# Closed-form K and Γ energies of the three-band d-orbital model

Three metal orbitals on a triangular lattice, coupled between nearest neighbours, give a $3\times3$ Bloch matrix for a monolayer semiconductor of the MoS₂ type. At the points Γ and K its eigenvalues are sums of a few parameters. They give the K gap, its spin-orbit splitting and its response to a common scaling of the hopping energies without a numerical diagonalisation.

## 1. Premises and conventions

1. **Lattice.** The metal sites form a triangular lattice of constant $a$ in the plane $z=0$. The chalcogen atoms sit in pairs above and below the centres of every second metal triangle. The symmetries used are the rotation $C$ by $2\pi/3$ about the $z$ axis through a metal site, the mirror $z\to-z$, and the mirror $x\to-x$. The $x$ axis points to a nearest metal neighbour.
2. **Orbitals.** Each metal site carries three real, orthonormal effective orbitals in the order $d_{z^2},\ d_{xy},\ d_{x^2-y^2}$. They transform like the atomic orbitals of these names, and orbitals on different sites are orthogonal. The chalcogen atoms enter through the values of the effective parameters.
3. **Range.** Hopping connects nearest metal neighbours.
4. **Spin.** Without spin-orbit coupling the Hamiltonian is time-reversal symmetric, so its matrix elements between real orbitals are real. Spin-orbit coupling is added in Section 6 as an on-site term.
5. **Filling.** The lowest of the three orbital bands is filled and the other two are empty. The K gap is therefore the distance from the lowest to the middle level at K.

The three orbitals are even under $z\to-z$, while $d_{xz}$ and $d_{yz}$ are odd. The Hamiltonian is even, so it has no matrix element between the two groups. This is why the three even orbitals can be treated by themselves.

With $|\mathbf R,j\rangle$ for orbital $j$ at site $\mathbf R$, the hopping matrix and the Bloch states are defined as

$$T_{ij}(\mathbf R)=\langle \mathbf 0,i|H|\mathbf R,j\rangle,\qquad |\mathbf k,j\rangle=\frac1{\sqrt N}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}|\mathbf R,j\rangle ,$$

where $N$ is the number of sites. Translation symmetry then gives

$$H(\mathbf k)=E_0+\sum_{\mathbf R\neq 0}e^{i\mathbf k\cdot\mathbf R}\,T(\mathbf R),$$

where $E_0$ is the on-site matrix and the sum runs over the six nearest neighbours.

## 2. How the orbitals rotate

In the plane, with polar angle $\varphi$, the two orbitals $d_{xy}$ and $d_{x^2-y^2}$ vary as $\sin2\varphi$ and $\cos2\varphi$ with equal normalisation. A rotation by $\theta$ replaces $\varphi$ by $\varphi-\theta$:

$$\sin(2\varphi-2\theta)=\cos2\theta\,\sin2\varphi-\sin2\theta\,\cos2\varphi,$$
$$\cos(2\varphi-2\theta)=\sin2\theta\,\sin2\varphi+\cos2\theta\,\cos2\varphi .$$

The coefficients of each rotated orbital form a column of the rotation matrix. For $\theta=2\pi/3$, $\cos2\theta=-\tfrac12$ and $\sin2\theta=-\tfrac{\sqrt3}2$. The orbital $d_{z^2}$ does not change. Hence

$$U=\begin{pmatrix}1&0\\0&Q\end{pmatrix},\qquad Q=\begin{pmatrix}-\tfrac12&-\tfrac{\sqrt3}2\\ \tfrac{\sqrt3}2&-\tfrac12\end{pmatrix}=-\tfrac12\,\mathbb 1-\tfrac{\sqrt3}2J,\qquad J=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

Two properties of $Q$ do most of the later work. First, $Q^3=\mathbb 1$. Second, $\det(Q-\mathbb 1)=\tfrac94+\tfrac34=3$, so $Q-\mathbb 1$ has an inverse. From

$$(Q-\mathbb 1)(\mathbb 1+Q+Q^2)=Q^3-\mathbb 1=0$$

it follows that

$$\mathbb 1+Q+Q^2=0 .$$

## 3. The allowed parameters

**On-site matrix.** $E_0$ is real and symmetric, and it commutes with $U$. Let the column $v$ hold its couplings between $d_{z^2}$ and the other two orbitals. Commutation requires $Qv=v$, and since $Q-\mathbb 1$ is invertible, $v=0$. The remaining $2\times2$ block is symmetric, so it is a combination of $\mathbb 1$ and the Pauli matrices $\sigma_z$ and $\sigma_x$. It must commute with $Q$, hence with $J$. Both $\sigma_z$ and $\sigma_x$ anticommute with $J$, so their coefficients vanish. The result is

$$E_0=\mathrm{diag}(\varepsilon_1,\varepsilon_2,\varepsilon_2).$$

**Hopping along $x$.** Let $\mathbf R_1=(a,0)$ and $T=T(\mathbf R_1)$. Hermiticity, translation symmetry and real matrix elements give

$$T(-\mathbf R)=T(\mathbf R)^{\mathsf T}.$$

The mirror $x\to-x$ maps $\mathbf R_1$ to $-\mathbf R_1$. It multiplies the three orbitals by $d=(1,-1,1)$, because $xy$ changes sign and the other two functions do not. Therefore

$$T_{ij}=d_id_j\,T_{ij}(-\mathbf R_1)=d_id_j\,T_{ji}.$$

Elements that link $d_{xy}$ to another orbital are antisymmetric, and the $d_{z^2}$–$d_{x^2-y^2}$ element is symmetric. Six real numbers remain:

$$T=\begin{pmatrix}t_0&t_1&t_2\\-t_1&t_{11}&t_{12}\\t_2&-t_{12}&t_{22}\end{pmatrix}.$$

**The other neighbours.** Rotation symmetry gives $T(C\mathbf R)=U\,T(\mathbf R)\,U^{\mathsf T}$. Starting from $\mathbf R_1$, it produces the matrices for

$$\mathbf R_2=C\mathbf R_1=a\left(-\tfrac12,\tfrac{\sqrt3}2\right),\qquad \mathbf R_3=C^2\mathbf R_1=a\left(-\tfrac12,-\tfrac{\sqrt3}2\right).$$

The three opposite neighbours have the transposed matrices. All six neighbours are now covered.

**Sign of $t_{12}$.** Turning the coordinate axes by $\pi$ leaves each of the three orbitals unchanged and exchanges $\mathbf R_1$ with $-\mathbf R_1$. This replaces $T$ by $T^{\mathsf T}$ and reverses the sign of $t_{12}$. For nonzero $t_{12}$ the axes can thus be chosen so that $t_{12}>0$, which is assumed from here on. The choice also fixes which zone corner is called K.

## 4. The sum over three neighbours

At both Γ and K, the three neighbours $\mathbf R_1,\mathbf R_2,\mathbf R_3$ will turn out to share one phase factor. The matrix needed is therefore

$$S=T(\mathbf R_1)+T(\mathbf R_2)+T(\mathbf R_3)=\sum_{n=0}^{2}U^nT\,(U^{\mathsf T})^n .$$

It can be evaluated block by block.

**The $d_{z^2}$ element.** Rotation leaves $t_0$ unchanged, so the three terms add to $3t_0$.

**Coupling of $d_{z^2}$ to the other two.** The lower left column of $T$ is $w=(-t_1,t_2)^{\mathsf T}$. Its three rotated copies add to $(\mathbb 1+Q+Q^2)w=0$. The upper right row vanishes in the same way, with $Q^{\mathsf T}$ in place of $Q$. The parameters $t_1$ and $t_2$ drop out.

**The $2\times2$ block.** It is split into parts with simple rotation behaviour:

$$\begin{pmatrix}t_{11}&t_{12}\\-t_{12}&t_{22}\end{pmatrix}=\frac{t_{11}+t_{22}}2\,\mathbb 1+t_{12}J+\frac{t_{11}-t_{22}}2\,\sigma_z .$$

- $\mathbb 1$ and $J$ commute with $Q$. Each rotated copy equals the original, and the sum is three times the original.
- $\sigma_z$ anticommutes with $J$, so $Q\sigma_z=\sigma_zQ^{\mathsf T}$. Since $Q^{\mathsf T}=Q^{-1}$ and $Q^{-2}=Q$, one rotation gives $Q\sigma_zQ^{\mathsf T}=\sigma_zQ^{-2}=\sigma_zQ$. A second rotation gives $\sigma_zQ^2$. The sum is $\sigma_z(\mathbb 1+Q+Q^2)=0$.

Collecting the parts,

$$S=\begin{pmatrix}3t_0&0&0\\0&\tfrac32(t_{11}+t_{22})&3t_{12}\\0&-3t_{12}&\tfrac32(t_{11}+t_{22})\end{pmatrix}.$$

## 5. Energies without spin-orbit coupling

### Γ point

At $\mathbf k=0$ all phases are one, and $H(\Gamma)=E_0+S+S^{\mathsf T}$. The antisymmetric part of $S$ cancels and the diagonal part doubles:

$$\boxed{E_\Gamma=\varepsilon_1+6t_0,\qquad E_\Gamma=\varepsilon_2+3(t_{11}+t_{22})\ \text{(twice)}}$$

### K point

Take the zone corner $\mathbf K=(4\pi/3a,\,0)$. The phases are

$$\mathbf K\cdot\mathbf R_1=\frac{4\pi}3,\qquad \mathbf K\cdot\mathbf R_2=\mathbf K\cdot\mathbf R_3=-\frac{2\pi}3 .$$

The first differs from the others by $2\pi$. All three neighbours have the factor $\omega^*=e^{-2\pi i/3}$, and the opposite neighbours have $\omega=e^{2\pi i/3}$. Hence

$$H(\mathbf K)=E_0+\omega^*S+\omega S^{\mathsf T}.$$

The symmetric part of $S$ is multiplied by $\omega^*+\omega=-1$. The antisymmetric part is multiplied by $\omega^*-\omega=-i\sqrt3$. With the abbreviation

$$\bar\varepsilon=\varepsilon_2-\tfrac32(t_{11}+t_{22}),$$

the matrix is

$$H(\mathbf K)=\begin{pmatrix}\varepsilon_1-3t_0&0&0\\0&\bar\varepsilon&-3\sqrt3\,i\,t_{12}\\0&3\sqrt3\,i\,t_{12}&\bar\varepsilon\end{pmatrix}.$$

The lower block equals $\bar\varepsilon\,\mathbb 1+3\sqrt3\,t_{12}\,\sigma_y$, and $\sigma_y$ has the eigenvalues $\pm1$. The three energies are

$$\boxed{E_0^K=\varepsilon_1-3t_0,\qquad E_\pm^K=\varepsilon_2-\tfrac32(t_{11}+t_{22})\pm3\sqrt3\,t_{12}}$$

### A check by the trace

Rotation does not change the trace of a hopping matrix. For every $\mathbf k$ the trace of the Bloch matrix is therefore

$$\mathrm{tr}\,H(\mathbf k)=\varepsilon_1+2\varepsilon_2+2(t_0+t_{11}+t_{22})\sum_{n=1}^3\cos(\mathbf k\cdot\mathbf R_n).$$

The cosine sum is $3$ at Γ and $-\tfrac32$ at K. The energies in the two boxes add to these traces.

### The K gap

If the levels are in the order $E_-^K<E_0^K<E_+^K$, the filled level is $E_-^K$ and the first empty one is $E_0^K$. Their distance is

$$\boxed{\Delta_0=\varepsilon_1-\varepsilon_2-3t_0+\tfrac32(t_{11}+t_{22})+3\sqrt3\,t_{12}}$$

Let every hopping energy be multiplied by $1+\eta$ at fixed $\varepsilon_1$ and $\varepsilon_2$. The hopping part of the gap is $\Delta_0-\varepsilon_1+\varepsilon_2$, so the gap changes by

$$\delta\Delta_0=\eta\,(\Delta_0-\varepsilon_1+\varepsilon_2),$$

as long as the order of the levels is kept.

## 6. Orbital angular momentum and spin splitting

### Angular momentum of the K states

In units of $\hbar$, $L_z=-i\,\partial/\partial\varphi$. Acting on the orbitals,

$$L_z\sin2\varphi=-2i\cos2\varphi,\qquad L_z\cos2\varphi=2i\sin2\varphi,\qquad L_z\,d_{z^2}=0 .$$

In the chosen order of orbitals this is the matrix

$$L_z=\begin{pmatrix}0&0&0\\0&0&2i\\0&-2i&0\end{pmatrix}.$$

Its lower block is $-2\sigma_y$. The lower block of $H(\mathbf K)$ can therefore be written as

$$\bar\varepsilon\,\mathbb 1-\frac{3\sqrt3}2\,t_{12}\,L_z .$$

The energy eigenstates at K are also eigenstates of $L_z$, with eigenvalue $m$:

| Level at K | Orbital state | $m$ |
|---|---|---|
| $E_-^K$ (valence) | $(d_{x^2-y^2}+i\,d_{xy})/\sqrt2$ | $+2$ |
| $E_0^K$ (conduction) | $d_{z^2}$ | $0$ |
| $E_+^K$ (upper) | $(d_{x^2-y^2}-i\,d_{xy})/\sqrt2$ | $-2$ |

At the opposite corner $-\mathbf K$ the phases are complex conjugated. The hopping matrices are real, so $H(-\mathbf K)=H(\mathbf K)^*$. The energies are the same, and the states are the complex conjugates, which have the opposite $m$. With the valley index $\tau=\pm1$ for the corner $\tau\mathbf K$, the valence state has $m=2\tau$.

### The on-site spin-orbit term

The atomic form of the coupling is $\lambda\,\mathbf L\cdot\mathbf S$, with $\mathbf L$ and $\mathbf S=\boldsymbol\sigma/2$ in units of $\hbar$ and $\lambda$ an energy. The operators $L_x$ and $L_y$ are combinations of the ladder operators $L_\pm$, which change $m$ by one. The three orbitals span the values $m=0,\pm2$, and no two of these differ by one. Within the three-band space, $L_x$ and $L_y$ therefore have zero matrix elements, and the coupling reduces to

$$H_{\rm so}=\frac\lambda2\,L_z\,s,\qquad s=\pm1,$$

where $s$ is the eigenvalue of the spin matrix $\sigma_z$. The spin projection along $z$ remains a good quantum number.

Since the K states are eigenstates of $L_z$, each level shifts by $\lambda ms/2$:

$$\boxed{E_v(s,\tau)=E_-^K+\tau s\lambda,\qquad E_c=E_0^K,\qquad E_u(s,\tau)=E_+^K-\tau s\lambda}$$

No expansion in $\lambda$ was made, so these are eigenvalues of the model to all orders in $\lambda$. Three consequences follow for $\lambda>0$:

- The valence level at K splits by $2\lambda$.
- The conduction level, made of $d_{z^2}$, does not split in this model.
- The higher valence state has spin up ($s=+1$) at $\mathbf K$ and spin down at $-\mathbf K$. Spin and valley are locked together at this level.

The distance between valence and conduction levels of equal spin is $\Delta_0-\tau s\lambda$. Its two values are $\Delta_0-\lambda$ and $\Delta_0+\lambda$, and the smaller one is the K gap with spin-orbit coupling, provided the order of the orbital levels is kept.

At Γ the $d_{z^2}$ level again does not shift. The other level, which has $m=\pm2$, moves to $\varepsilon_2+3(t_{11}+t_{22})\pm\lambda$. Each of these two energies belongs to two states, one of each spin.

## 7. Numerical illustration: a MoS₂-type monolayer model

The model takes its lattice constant from bulk 2H MoS₂, $a=$ 3.16 Å at 300 K (compiled value, arXiv:1605.07067). The distance from Γ to K is then $4\pi/3a=$ 13.3 $\mathrm{nm^{-1}}$. The energies in the next table are assumed parameters, so the resulting levels belong to the model.

| Assumed parameter | Value (eV) |
|---|---|
| $\varepsilon_1$ | 1.05 |
| $\varepsilon_2$ | 2.10 |
| $t_0$ | −0.19 |
| $t_1$ | 0.40 |
| $t_2$ | 0.50 |
| $t_{11}$ | 0.20 |
| $t_{12}$ | 0.34 |
| $t_{22}$ | 0.05 |
| $\lambda$ | 0.07 |

**Step 1: conduction level.** $E_0^K=\varepsilon_1-3t_0=$ 1.62 eV.

**Step 2: centre of the other two levels.** $\bar\varepsilon=\varepsilon_2-\tfrac32(t_{11}+t_{22})=$ 1.725 eV.

**Step 3: shift by $t_{12}$.** $3\sqrt3\,t_{12}=$ 1.767 eV. The valence level is at $E_-^K=$ −0.0417 eV and the upper level at $E_+^K=$ 3.49 eV. The conduction level lies between them, as the gap formula requires.

**Step 4: K gap.** Without spin-orbit coupling,

$\Delta_0=E_0^K-E_-^K=$ **1.66 eV**.

**Step 5: spin splitting.** The valence level at K splits by $2\lambda=$ 140 meV. The equal-spin distances are $\Delta_0-\lambda=$ 1.59 eV and $\Delta_0+\lambda=$ 1.73 eV. The K gap of the model with spin-orbit coupling is the first of these.

**Step 6: comparison with Γ.** The lowest level at Γ is $\varepsilon_1+6t_0=$ −0.0900 eV, and the twofold level without spin-orbit coupling is at 2.85 eV. The filled level at Γ lies 48.3 meV below the valence level at K before the spin splitting. The splitting raises the higher K state further and leaves the filled Γ level in place, so the distance grows to 118 meV.

**Step 7: sensitivity.** If all hopping energies grow by an assumed 1 % at fixed on-site energies, the K gap without spin-orbit coupling grows by $\eta(\Delta_0-\varepsilon_1+\varepsilon_2)=$ 27.1 meV.

Diagonalising the full matrix built from all six neighbours, with the nonzero $t_1$ and $t_2$ of the table, gives the same three K energies. This confirms for the numerical model that $t_1$ and $t_2$ have no influence on the K gap.

How do the bands run between the closed-form levels at Γ and K? The plot shows the three eigenvalues of the full matrix along the $k_x$ axis, from Γ through K and beyond, for the parameters of the table without spin-orbit coupling. On this line the filled band has its highest point and the middle band its lowest point at K, so the smallest distance between them is the K gap of 1.66 eV, while the filled band has a second maximum at Γ that is only 48.3 meV lower.

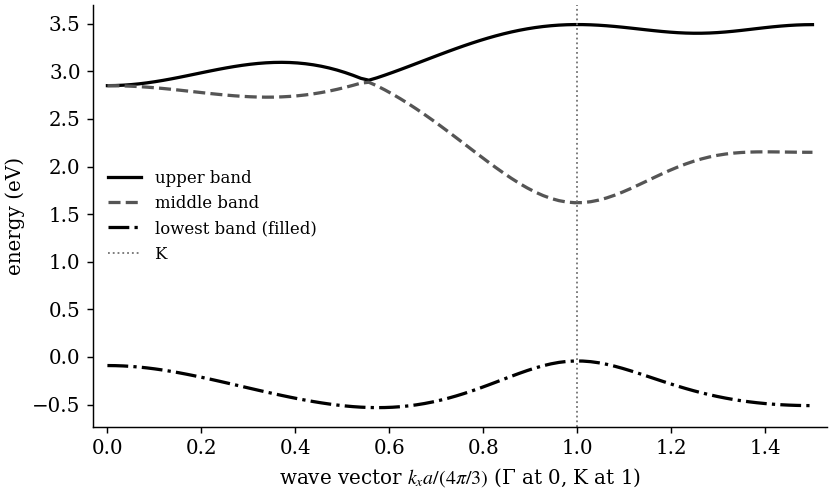

